# A film that stops straining but keeps storing energy

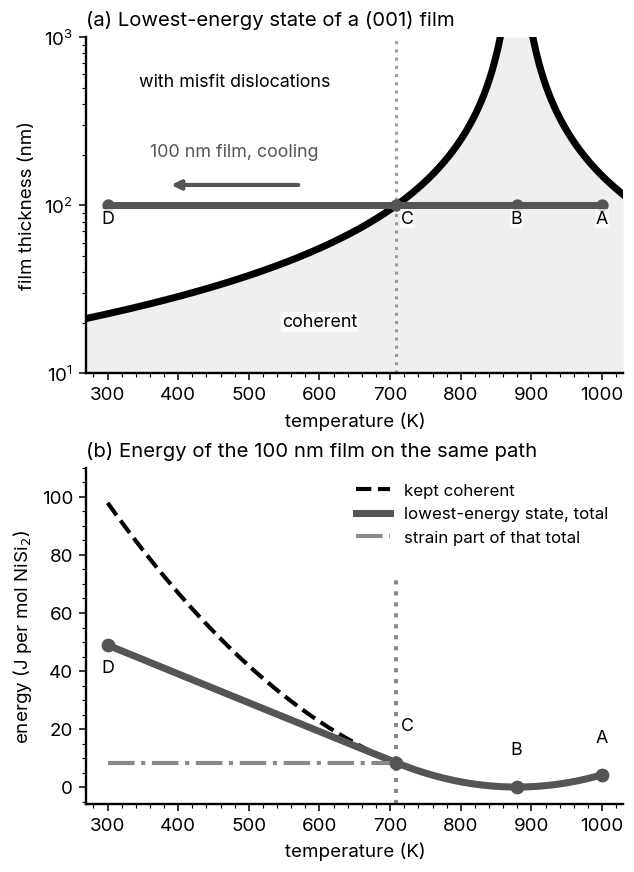

I'm following one 100 nm film of NiSi₂ on a (001) silicon wafer as it cools from A to D. The curves come from an elastic model with rough elastic constants, expansion coefficients and dislocation energy.

The silicide shrinks faster than silicon. It starts slightly compressed at A, fits the wafer at B, and is then stretched more and more. At C it leaves the grey region in panel (a), and misfit dislocations begin to pay.

What catches my eye is panel (b), left of C. The dash-dotted strain energy goes flat, yet the solid total keeps climbing, along a straight line that leaves the curve at C without a kink. Why straight, and why so smooth?

## A fixed price for misfit

My explanation: dislocations take up misfit at a fixed price. Stretching the film gets dearer with every step, because strain energy grows as the square of the strain. C is where the next bit of stretch costs exactly as much as the dislocations that would replace it. From there on, dislocations take all the new misfit, and the strain stays where it was.

If so, the solid line should be the tangent to the coherent curve at C, and I can predict D without looking at it. Misfit is nearly linear in temperature, so the coherent energy is close to a parabola with its minimum at B. C lies about 170 K below B, at 8.4 J/mol. The slope of a parabola there is twice the height divided by the distance:

$$\frac{2\times 8.4}{170}\approx 0.099\ \text{J/mol per kelvin of cooling}$$

Another 410 K of cooling to D adds about 41 J/mol, so the total should be

$$8.4+41\approx 49\ \text{J/mol}$$

I check that against the height of D on the axis. It holds.

## What the film carries at room temperature

The gap between the solid and dash-dotted lines at 300 K is the energy of the dislocations, nearly five times what is left in uniform strain. So a measurement of the film's average elastic strain would give the same value at C and at D, and miss the whole rise in stored energy between them.

The fixed price is the weak point. At 300 K the lines are only about 59 nm apart, closer than the 100 nm reach assumed for each line's strain field. Other reasonable choices for the line energy put D anywhere from about 40 to 65 J/mol.

The solid line also assumes that dislocations form and move whenever they lower the energy. If they can't, the film follows the dashed curve instead, and arrives at room temperature with about twice the energy, all of it strain.